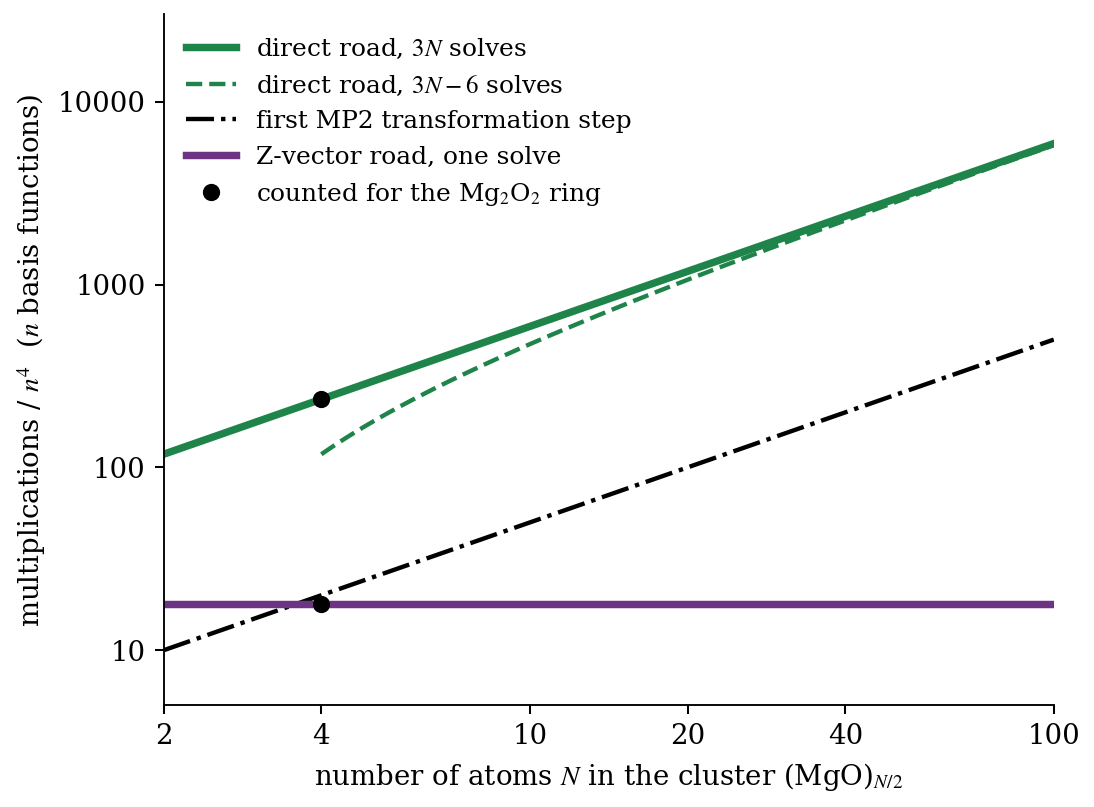

A cost plot like this answers two questions: how fast does the work grow, and which part of the job dominates? Here the job is the force calculation for magnesium oxide clusters at the MP2 level, a second-order treatment of electron correlation. When a nucleus moves, the orbitals respond. The direct road solves one set of linear equations for each nuclear coordinate. The Z-vector road solves a single set, because the energy needs only one weighted sum of each response, and the weights are the same for all coordinates.

**1. Undo the division on the vertical axis.**
The plotted quantity is multiplications divided by $n^4$, where $n$ is the number of basis functions. With a fixed basis per atom, $n$ grows in proportion to the number of atoms $N$. A line of slope $s$ therefore means a true cost of

$$\text{cost} \propto N^{4+s}.$$

The flat purple line still stands for work that grows as $N^4$.

**2. Count slopes in decades.**
A decade is drawn much longer horizontally than vertically, so the angle on the page is no guide. Follow the solid green line from $N=10$ to $N=100$: it rises from about 600 to about 6000, one decade per decade. Hence $s=1$, and the direct road costs $N^5$. Doubling a cluster multiplies its work by $2^5=32$, against $2^4=16$ on the Z-vector road.

**3. Read vertical gaps as ratios.**
The black dash-dotted line is the first step of the MP2 integral transformation, which both roads need. It runs parallel to solid green, so their ratio is fixed. At the right edge it is about $6000/500=12$. The Z-vector road leaves this black line where it is, so the whole calculation still grows as $N^5$. What disappears is a second $N^5$ term, twelve times as large as this step.

**4. Treat a bend as a warning about fitted exponents.**
The dashed green line uses the fact that rigid translations and rotations of a nonlinear molecule need no solves of their own, which leaves $3N-6$. Between $N=4$ and $N=10$ it climbs by a factor of about 4 while $N$ grows by 2.5. Its average slope there is

$$s \approx \frac{\ln 4}{\ln 2.5} \approx 1.5.$$

Someone who timed only these small clusters would report $N^{5.5}$ for the cheaper variant of an $N^5$ method. The subtracted 6 causes this, and it fades as the two green lines merge.

**5. Separate what was counted from what was extended.**
Only the two dots come from an actual run, on a distorted Mg₂O₂ ring. The response lines through them assume that the number of iterations per solve stays the same for every cluster size. All the lines assume stored integrals, with no savings from symmetry or from skipping small integrals.

**Now a new case: lithium hydride**

Suppose you plan the same calculation for (LiH)$_{N/2}$ clusters, again correlating all electrons. Where does the single Z-vector solve become cheaper than the first transformation step?

The height of the black line is the number of occupied orbitals. An MgO unit has 20 electrons, hence 10 doubly occupied orbitals on two atoms, or 5 per atom. A LiH unit has 4 electrons, hence 2 orbitals on two atoms, or 1 per atom. The black line keeps its slope and drops by a factor of 5.

If the iteration counts carry over from the ring, the purple and green lines stay put. On a line of slope 1, a drop by 5 is the same as a shift to the right by 5. So find where black meets purple in the figure, read off $N$, and multiply by 5. You should land a little below the tick at 20.

The gap in step 3 changes too: the direct response would now cost about $5\times12=60$ times the transformation step. With few electrons per atom, the common step is cheap while the number of coordinates is unchanged, so the interchange matters more.

The size of the basis never entered. For a richer basis on the same atoms, every line keeps its place as long as the iteration counts hold, and doubling $n$ makes all of this work 16 times as expensive.